# Group-index scaling of disorder loss in slow-light guides

A periodic waveguide with rough walls loses guided power through two channels: radiation into the cladding, and backscattering into the guided mode that runs the other way. For weak, uncorrelated roughness and a fixed shape of the Bloch mode, the mean power loss per unit length is

$$\alpha = A\,n_g + B\,n_g^2 ,$$

where $n_g=c/v_g$ is the group index and $v_g$ the group velocity. The first term is the radiation and the second is the backscattering. We derive this law from the wave equation, obtain $A$ and $B$ as averages along the walls, and evaluate them for a model of a corrugated silicon nitride guide near its stop band.

## 1. Premises and conventions

The guide is a dielectric film of index $n_1$ in a cladding of index $n_2<n_1$, with contrast $\Delta\varepsilon=n_1^2-n_2^2$. Light travels along $z$, the $x$ axis is normal to the film, and neither the structure nor the field depends on $y$. The two faces of the film, called the walls, lie at $x=x_j(z)$ with $j=1,2$. In the ideal guide they repeat with period $\Lambda$. Light that escapes into the cladding leaves the plane of the film and is the out-of-plane radiation.

The electric field points along $y$ and has the time factor $e^{-i\omega t}$. With $k_0=\omega/c$ and the relative permittivity $\varepsilon(x,z)$ of the ideal guide, Maxwell's equations reduce to

$$\nabla^2E+k_0^2\,\varepsilon E=0. \tag{1}$$

This field is parallel to the walls and therefore continuous across them. The time-averaged Poynting vector is $\mathrm{Im}(E^*\nabla E)/(2\omega\mu_0)$. The constant denominator cancels from power ratios, so we drop it and use the word *flux* for the integral of $\mathrm{Im}(E^*\nabla E)$ across a line in the $xz$ plane.

Five premises define the problem.

**P1. Materials.** Core and cladding are lossless, nonmagnetic and nondispersive.

**P2. One bound mode.** The frequency lies in a pass band, where the ideal guide carries one guided Bloch mode in each direction. Every spatial harmonic of this mode has a wavenumber along $z$ of magnitude greater than $n_2k_0$. The mode therefore decays into the cladding, and the ideal guide has no loss.

**P3. Weak disorder.** In a section $0<z<L$, a whole number of periods long, wall $j$ is displaced outward along $x$ by a random amount $\xi_j(z)$. The rest of the infinite guide is ideal. The displacement is small compared with the distance over which the field varies, and the scattered field is kept to first order in $\xi_j$ (the first Born approximation).

**P4. Uncorrelated disorder.** The displacements have zero mean and obey

$$\langle\xi_i(z)\,\xi_j(z')\rangle=S\,\delta_{ij}\,\delta(z-z'),\qquad S=\sigma^2\ell . \tag{2}$$

Angle brackets denote the ensemble average. Here $\sigma$ is the rms displacement and $\ell$ is the integral of the normalized autocorrelation function over all separations. The delta function stands for a correlation that dies out over a distance short compared with both the period and the wavelength in the core.

**P5. Fixed mode shape.** The group index is varied by tuning the frequency over a narrow interval. Across that interval we hold three things fixed: $k_0$ in prefactors, the magnitude of the energy-normalized mode along the walls, and the flux that a unit source on a wall radiates into the cladding.

## 2. Flux and group index

Write the forward Bloch mode as $\psi(x,z)=u(x,z)\,e^{ikz}$, with $u$ periodic in $z$. Because $\varepsilon$ is real, $\psi^*$ also solves Eq. (1), and it is the backward mode. We normalize to a fixed stored energy per unit length,

$$\frac1\Lambda\int_{\rm cell}\varepsilon\,|\psi|^2\,dx\,dz=1, \tag{3}$$

where the cell covers one period in $z$ and all $x$. Thus $|\psi|^2$ has the dimension of inverse length. The flux of the mode is

$$J=\mathrm{Im}\int\psi^*\,\partial_z\psi\,dx .$$

### A reciprocity identity

Let $U$ be a guided solution of Eq. (1), and let $V$ be driven by a source $Q$, so that $(\nabla^2+k_0^2\varepsilon)V=-Q$. Multiplying each equation by the other field and subtracting gives $U\nabla^2V-V\nabla^2U=-UQ$. On integration over $x$, the terms with $x$ derivatives vanish because $U$ decays in the cladding. What remains is

$$\frac{d}{dz}W[U,V]=-\int UQ\,dx,\qquad W[U,V]=\int\left(U\,\partial_zV-V\,\partial_zU\right)dx. \tag{4}$$

Where there is no source, $W$ is independent of $z$. For the guided modes the definition gives

$$W[\psi,\psi]=W[\psi^*,\psi^*]=0,\qquad W[\psi^*,\psi]=-W[\psi,\psi^*]=2iJ. \tag{5}$$

Hence $J$ is the same through every cross-section.

### The flux of a slow mode

Multiply Eq. (1) for $\psi$ by $\psi^*$ and integrate by parts over a cell. The contributions from the two ends of the cell cancel by periodicity, leaving

$$k_0^2=\frac{\int_{\rm cell}\left(|\partial_xu|^2+|\partial_zu+iku|^2\right)dx\,dz}{\int_{\rm cell}\varepsilon\,|u|^2\,dx\,dz}. \tag{6}$$

This Rayleigh quotient is stationary under changes of $u$, since Eq. (1) is its variational equation. To differentiate it with respect to $k$, we may therefore hold $u$ fixed and differentiate the explicit $k$:

$$\frac{\partial}{\partial k}|\partial_zu+iku|^2=2\,\mathrm{Im}\left[u^*(\partial_zu+iku)\right]=2\,\mathrm{Im}\left(\psi^*\partial_z\psi\right).$$

The cell integral of this expression is $2\Lambda J$, and the denominator of Eq. (6) equals $\Lambda$ by Eq. (3). So $2k_0\,dk_0/dk=2J$. With $n_g=dk/dk_0$,

$$J=\frac{k_0}{n_g}. \tag{7}$$

At fixed stored energy the flux falls as $1/n_g$. Equivalently, at fixed transmitted power the squared field on the walls rises in proportion to $n_g$.

## 3. Roughness as a source

An outward displacement $\xi_j$ replaces a layer of cladding by core material, and an inward one does the reverse. By P3 and the continuity of $E$, the field is taken as constant across this thin layer. The change of permittivity then acts as a sheet on each ideal wall:

$$\delta\varepsilon(x,z)=\Delta\varepsilon\sum_j\xi_j(z)\,\delta\big(x-x_j(z)\big). \tag{8}$$

Send in the mode $\psi$ and write the total field as $E=\psi+E_s$. Insert this in Eq. (1), with $\varepsilon+\delta\varepsilon$ in place of $\varepsilon$. The product $\delta\varepsilon\,E_s$ is of second order in the displacement and is dropped under P3, which leaves

$$(\nabla^2+k_0^2\varepsilon)E_s=-Q,\qquad Q=k_0^2\,\delta\varepsilon\,\psi. \tag{9}$$

The rough walls thus act as a row of sources inside the ideal periodic guide. Below, $\psi_j(z)=\psi(x_j(z),z)$ is the mode on wall $j$, and an overbar denotes the average over one period in $z$.

## 4. Backscattering

The scattered field travels away from the rough section. To the left of it, $E_s=b\,\psi^*$ plus radiation, and to the right, $E_s=t\,\psi$ plus radiation. The radiation fades with distance along the guide, so its overlap with the bound mode in $W$ tends to zero. Since $W$ is constant outside the section, the radiation contributes nothing to it there.

Integrate Eq. (4) across the section with $U=\psi$ and $V=E_s$. By Eq. (5), $W$ is zero on the right and $-2iJb$ on the left, so $2iJb=-\int\psi Q\,dx\,dz$. With $U=\psi^*$ instead, $W$ is $2iJt$ on the right and zero on the left. The two amplitudes are

$$b=\frac{i}{2J}\int\psi\,Q\,dx\,dz,\qquad t=\frac{i}{2J}\int\psi^*Q\,dx\,dz. \tag{10}$$

Substituting Eqs. (7) to (9) gives

$$b=\frac{ik_0n_g\Delta\varepsilon}{2}\sum_j\int_0^L\xi_j\,\psi_j^2\,dz,\qquad t=\frac{ik_0n_g\Delta\varepsilon}{2}\sum_j\int_0^L\xi_j\,|\psi_j|^2\,dz. \tag{11}$$

The amplitude $t$ is purely imaginary. To first order, the transmitted amplitude $1+t$ therefore describes a phase shift and no change of power.

The modes $\psi$ and $\psi^*$ carry fluxes of equal magnitude, so the reflected fraction of the power is $|b|^2$. Its ensemble average is a double integral:

$$\langle|b|^2\rangle=\frac{k_0^2n_g^2\Delta\varepsilon^2}{4}\sum_{i,j}\int_0^L\!\!\int_0^L\langle\xi_i(z)\xi_j(z')\rangle\,\psi_i^2(z)\,\psi_j^{*2}(z')\,dz\,dz'.$$

Equation (2) sets $i=j$ and $z=z'$, which removes the phases and leaves the integral of $|\psi_j|^4$. This function is periodic, so its integral over the section is $L$ times its period average. The reflected fraction is then $\alpha_bL$, with

$$\alpha_b=B\,n_g^2,\qquad B=\frac{k_0^2\,\Delta\varepsilon^2S}{4}\sum_j\overline{|\psi_j|^4}. \tag{12}$$

## 5. Out-of-plane radiation

Let $G(\mathbf r,\mathbf r')$ be the outgoing field of a unit source at $\mathbf r'$ in the ideal periodic guide, defined by $(\nabla^2+k_0^2\varepsilon)G=-\delta(\mathbf r-\mathbf r')$. Far away in the cladding, at distance $\rho$ and angle $\theta$ from the $z$ axis, it is a cylindrical wave:

$$G\to F(\theta,\mathbf r')\,\frac{e^{in_2k_0\rho}}{\sqrt\rho}.$$

The radial flux density is $n_2k_0|F|^2/\rho$. The unit source therefore radiates the flux

$$\Gamma(\mathbf r')=n_2k_0\int_0^{2\pi}|F(\theta,\mathbf r')|^2\,d\theta. \tag{13}$$

This dimensionless radiation factor excludes the flux launched into the guided modes. We write $\Gamma_j(z)$ and $F_j(\theta,z)$ for a source on wall $j$.

By superposition, the source $Q$ of Eq. (9) produces the far-field amplitude

$$k_0^2\,\Delta\varepsilon\sum_j\int_0^L\xi_j(z)\,\psi_j(z)\,F_j(\theta,z)\,dz.$$

Take the squared magnitude and average with Eq. (2). The cross terms between different points vanish, so the wall elements add in power. Integration over angle with Eq. (13) gives the mean radiated flux

$$k_0^4\,\Delta\varepsilon^2S\sum_j\int_0^L|\psi_j|^2\,\Gamma_j\,dz.$$

Moving a source by one period does not change the flux it radiates, so the integrand is again periodic. Dividing by the incident flux $J=k_0/n_g$ gives the radiated fraction $\alpha_rL$, with

$$\alpha_r=A\,n_g,\qquad A=k_0^3\,\Delta\varepsilon^2S\sum_j\overline{|\psi_j|^2\,\Gamma_j}. \tag{14}$$

## 6. The scaling law

By P1 nothing is absorbed, so the power missing from the transmitted mode is the sum of the radiated and reflected powers. To first order in $S$, the mean transmission is $\langle T\rangle=1-\alpha L$, where

$$\boxed{\alpha=A\,n_g+B\,n_g^2} \tag{15}$$

Equations (12) and (14) contain $k_0$, $|\psi_j|$ and $\Gamma_j$, which P5 holds fixed. Under that premise $A$ and $B$ are constants. To the same order, the loss in decibels per unit length is $(10/\ln10)\,\alpha$.

### Why the exponents differ

Both channels share one factor of $n_g$, which comes from the squared field that drives the sources at a given incident power. They differ in how much flux a source can deliver. A unit source on a wall delivers $\Gamma_j$ to the cladding. By Eq. (10), the same source launches the backward mode with amplitude $i\psi_j/(2J)$, and so delivers to it the flux

$$\frac{|\psi_j|^2}{4J}=\frac{n_g\,|\psi_j|^2}{4k_0}.$$

Putting this quantity in place of $\Gamma_j$ turns Eq. (14) into Eq. (12). The second factor of $n_g$ arises because the mode that receives the light is also slow.

### Consequences for design

The two losses are equal at the crossover group index $n_\times=A/B$. Both coefficients are proportional to $S$, so smoother walls lower the loss without moving the crossover. The slope of the loss on a log-log plot is

$$\frac{d\ln\alpha}{d\ln n_g}=1+\frac{n_g}{n_g+n_\times}, \tag{16}$$

which rises from 1 toward 2 and equals 3/2 at the crossover. A plot of $\alpha/n_g$ against $n_g$ is a straight line with intercept $A$ and slope $B$, and so separates the two channels.

A delay line with group delay $\tau$ needs the length $L=c\tau/n_g$. Its fractional loss is

$$\alpha L=c\tau\,(A+B\,n_g). \tag{17}$$

At fixed delay, slowing the light shortens the line, leaves the radiated fraction unchanged, and raises the reflected fraction in proportion to $n_g$.

### Range of validity

Equation (15) rests on P1 to P5, for the geometry and polarization of Section 1. Premise P3 requires the scattered field to be a small correction to the incident one. Averaging Eq. (11) with Eq. (2) shows that $\langle|t|^2\rangle=\langle|b|^2\rangle=Bn_g^2L$. The single condition $\alpha L\ll1$ therefore keeps the phase variance, the reflected fraction and the radiated fraction small. For a section of given length it implies $n_g\ll1/\sqrt{BL}$.

## 7. Coefficients for a shallow corrugation

Place the ideal walls at

$$x_{1,2}(z)=\pm\left[\frac d2+a\cos2Kz\right],\qquad K=\frac\pi\Lambda,$$

where $d$ is the mean thickness and $a$ the corrugation amplitude. We add the premise that the corrugation is shallow and the frequency is close to the first stop band. This means that $a$ is small compared with the transverse scale of the field, and that the coupling constant and the detuning defined below are small compared with $K$. To leading order, the transverse profile and the radiation factor are then those of the smooth film at the Bragg frequency.

### The smooth film

For $k_0d\sqrt{\Delta\varepsilon}<\pi$, the smooth film has a single guided mode $\phi(x)e^{i\beta z}$ of this polarization. The profile varies as $\cos px$ in the core and decays as $e^{-\gamma|x|}$ outside. Equation (1) and the continuity of $\phi$ and its slope require

$$p^2=n_1^2k_0^2-\beta^2,\qquad\gamma^2=\beta^2-n_2^2k_0^2,\qquad p\tan\frac{pd}{2}=\gamma. \tag{18}$$

Normalize the profile by $\int\phi^2dx=1$, and call its value on a wall $\phi_w$. The cladding holds the share $\phi_w^2/\gamma$ of this integral. The core holds $\phi_w^2\,[d/2+\sin(pd)/(2p)]/\cos^2(pd/2)$. Setting the sum to one and using the last of Eqs. (18) gives

$$\phi_w^2=\frac{\cos^2(pd/2)}{d/2+1/\gamma},\qquad N\equiv\int\varepsilon\,\phi^2dx=n_1^2-\Delta\varepsilon\,\frac{\phi_w^2}{\gamma}. \tag{19}$$

The mode that satisfies Eq. (3) is $\phi\,e^{i\beta z}/\sqrt N$, with flux $\beta/N$. By Eq. (7), the group index of the smooth film is $n_{g0}=Nk_0/\beta$.

### The Bloch mode near the stop band

Treat the corrugation as a sheet of the form of Eq. (8), with $a\cos2Kz$ in place of $\xi_j$. Insert $E=\phi(x)f(z)$ in the wave equation, multiply by $\phi$ and integrate over $x$. The two walls contribute equally:

$$f''+\left[\beta^2+2k_0^2\,\Delta\varepsilon\,a\,\phi_w^2\cos2Kz\right]f=0.$$

Near the Bragg condition $\beta=K$, the cosine couples two nearly resonant waves. We keep these two and write

$$f=e^{i(K+q)z}+r\,e^{i(q-K)z},$$

so that the Bloch wavenumber is $k=K+q$. Define the detuning $\nu=\beta-K$. For $|\nu|$ and $|q|$ small compared with $K$, we have $\beta^2-(K\pm q)^2\simeq2K(\nu\mp q)$. Collecting the coefficients of the two waves gives

$$(\nu-q)+\kappa r=0,\qquad(\nu+q)\,r+\kappa=0,\qquad\kappa=\frac{k_0^2\,\Delta\varepsilon\,a\,\phi_w^2}{2K}. \tag{20}$$

Eliminating $r$ yields $\nu^2=q^2+\kappa^2$. No real $q$ exists for $|\nu|<\kappa$, which is the stop band. Outside it, $dq/d\nu=\nu/q$ and $d\nu/dk_0=n_{g0}$. The slow-down factor $s$ and the backward-wave ratio $r=(q-\nu)/\kappa$ then obey

$$s\equiv\frac{n_g}{n_{g0}}=\frac\nu q,\qquad r^2=\frac{\nu-q}{\nu+q}=\frac{s-1}{s+1}. \tag{21}$$

The forward mode is the solution in which $q$ has the sign of $\nu$. At a band edge $q\to0$, so $n_g$ diverges while $|r|\to1$. The mode tends to a standing wave of definite shape, which is the shape we hold fixed under P5.

Equation (21) and the dispersion relation give $|\nu|=\kappa s/\sqrt{s^2-1}$. Near the Bragg wavelength $\lambda_B$, a change $d\nu$ corresponds to a change of vacuum wavelength of magnitude $\lambda_B^2\,|d\nu|/(2\pi n_{g0})$. The stop band therefore has the width $\lambda_B^2\kappa/(\pi n_{g0})$, and a given $s$ is reached at the following distance from its edge:

$$\Delta\lambda=\frac{\lambda_B^2\,\kappa}{2\pi n_{g0}}\left(\frac{s}{\sqrt{s^2-1}}-1\right). \tag{22}$$

### The wall averages

Since $|f|^2=1+r^2+2r\cos2Kz$, the mode normalized by Eq. (3) is $\psi=\phi f/\sqrt{N(1+r^2)}$. On either wall,

$$|\psi_j|^2=\frac{\phi_w^2}{N}\,(1+m\cos2Kz),\qquad m=\frac{2r}{1+r^2}.$$

Equation (21) gives $m^2=1-1/s^2$. The cosine averages to zero and its square to 1/2, so

$$\overline{|\psi_j|^2}=\frac{\phi_w^2}{N},\qquad\overline{|\psi_j|^4}=\frac{\phi_w^4}{N^2}\left(\frac32-\frac{1}{2s^2}\right). \tag{23}$$

### The radiation factor

Fourier transform the field of a unit source on one wall of the smooth film with respect to $z$. The components that carry flux away from the film have $k_z=n_2k_0\cos\theta$, with $0<\theta<\pi$. Their transverse wavenumbers are $k_2=n_2k_0\sin\theta$ in the cladding and $k_1=\sqrt{k_2^2+\Delta\varepsilon\,k_0^2}$ in the core.

A source on one wall is half the sum of an even and an odd pair of unit sources on the two walls. The even pair gives a field proportional to $\cos k_1x$ in the core, and the odd pair one proportional to $\sin k_1x$. Both give outgoing waves in the cladding. The slope of the field must jump by $-1$ at the source, which fixes the values on that wall:

$$g_e=\frac{-1}{k_1\tan(k_1d/2)+ik_2},\qquad g_o=\frac{1}{k_1\cot(k_1d/2)-ik_2}.$$

The single source thus produces $(g_e+g_o)/2$ on its own wall and $(g_e-g_o)/2$ on the other. The two outgoing waves together carry the flux $k_2(|g_e|^2+|g_o|^2)/2$. By Parseval's theorem the total is the integral of this over $dk_z/(2\pi)$, and $|dk_z|=k_2\,d\theta$. Hence

$$\Gamma_0=\frac{1}{4\pi}\int_0^\pi\left[\frac{k_2^2}{k_2^2+k_1^2\tan^2(k_1d/2)}+\frac{k_2^2}{k_2^2+k_1^2\cot^2(k_1d/2)}\right]d\theta. \tag{24}$$

By symmetry this value holds on both walls and at every $z$. For zero index contrast the bracket equals one, and $\Gamma_0=1/4$.

### The coefficients

Insert Eqs. (23) and (24) in Eqs. (12) and (14), sum over the two walls, and take the band-edge shape $s\to\infty$:

$$A=\frac{2k_0^3\,\Delta\varepsilon^2S\,\Gamma_0\,\phi_w^2}{N},\qquad B=\frac{3k_0^2\,\Delta\varepsilon^2S\,\phi_w^4}{4N^2},\qquad n_\times=\frac{8k_0N\,\Gamma_0}{3\phi_w^2}. \tag{25}$$

The corrugation amplitude does not appear. At this order it sets the wavelength at which a given $n_g$ is reached, through Eq. (22), but leaves the loss at that $n_g$ unchanged.

If we keep the $s$ dependence of Eq. (23) instead of fixing the shape, the same substitution gives

$$\alpha=A\,n_g+B\left(n_g^2-\frac{n_{g0}^2}{3}\right). \tag{26}$$

For the shallow corrugation, the fixed-shape law therefore exceeds the varying-shape result by the constant $Bn_{g0}^2/3$. This is the fraction $1/(3s^2)$ of the term $Bn_g^2$, and it vanishes as the band edge is approached.

## 8. Numerical illustration: a corrugated nitride guide

Consider a model of a silicon nitride film in an oxide cladding, designed for a Bragg wavelength of 1550 nm. All the parameters in the following table are assumed, so the results are those of the model and not measured properties of silicon nitride.

| Assumed parameter | Value |
|---|---|
| Core index $n_1$ | 2.0 |
| Cladding index $n_2$ | 1.45 |
| Mean thickness $d$ | 400 nm |
| Corrugation amplitude $a$ | 10 nm |
| Rms roughness $\sigma$ | 1 nm |
| Correlation integral $\ell$ | 20 nm |

**The smooth film.** The quantity $k_0d\sqrt{\Delta\varepsilon}$ equals 2.23, which is below $\pi$, so the film has a single mode. Equations (18) give $p$ = 3.94 µm⁻¹, $\gamma$ = 3.96 µm⁻¹ and an effective index $\beta/k_0$ = 1.75. Equation (19) gives $\phi_w^2$ = 1.10 µm⁻¹ and $N$ = 3.47, so that $n_{g0}$ = 1.99.

**The grating.** The Bragg condition sets the period at 443 nm. The coupling constant is $\kappa$ = 242 cm⁻¹, and the stop band is 9.31 nm wide. The ratios $\kappa/K$ = 0.0034 and $\gamma a$ = 0.040 are small, as Section 7 requires. The effective index exceeds $n_2$, which places the harmonics at $\pm K$ outside the radiating range, as P2 requires.

**The coefficients.** The roughness strength is $S$ = 20 nm³, and Eq. (24) gives $\Gamma_0$ = 0.183. Converted to decibels, Eq. (25) gives $A$ = 0.0242 dB/cm and $B$ = 0.00386 dB/cm. The crossover lies at $n_\times$ = 6.26.

The next table lists the distance from the band edge, from Eq. (22), and the losses in dB/cm at four group indices.

| $n_g$ | $\Delta\lambda$ (nm) | Radiation $An_g$ | Backscattering $Bn_g^2$ | Total, Eq. (15) | Total, Eq. (26) |
|---|---|---|---|---|---|
| 3 | 1.56 | 0.0725 | 0.0348 | 0.107 | 0.102 |
| 5 | 0.418 | 0.121 | 0.0965 | 0.217 | 0.212 |
| 10 | 0.0947 | 0.242 | 0.386 | 0.628 | 0.623 |
| 20 | 0.0231 | 0.483 | 1.54 | 2.03 | 2.02 |

Radiation is the larger term in the first two rows, and backscattering in the last two. The log-log slope of Eq. (16) rises from 1.32 in the first row to 1.76 in the last. Letting the mode shape vary lowers the total by 4.7% in the first row and by 0.25% in the last.

How quickly does backscattering take over as the light slows? The plot shows the total loss of Eq. (15) and its two terms, $An_g$ and $Bn_g^2$, on a logarithmic loss scale for the model guide with $S$ = 20 nm³ and a fixed mode shape. The two terms cross at $n_\times$ = 6.26, where each contributes 0.151 dB/cm, and by $n_g$ = 20 backscattering makes up 76% of the total.

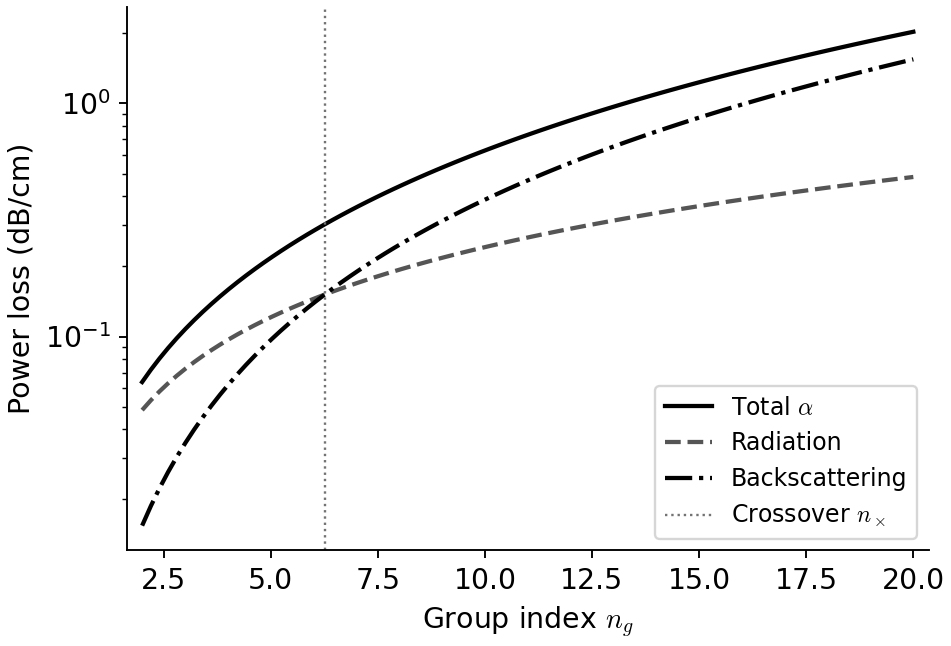

A rough section of 1000 periods is 443 µm long. At $n_g$ = 20 it has $\alpha L$ = 0.021, so every row meets the weak-scattering condition for this length. By Eq. (17), the loss per unit delay is 1.30 dB/ns at $n_g$ = 5 and 3.04 dB/ns at $n_g$ = 20. Between these two operating points, a line of given delay becomes shorter by a factor of 4.0 and its loss grows by a factor of 2.3.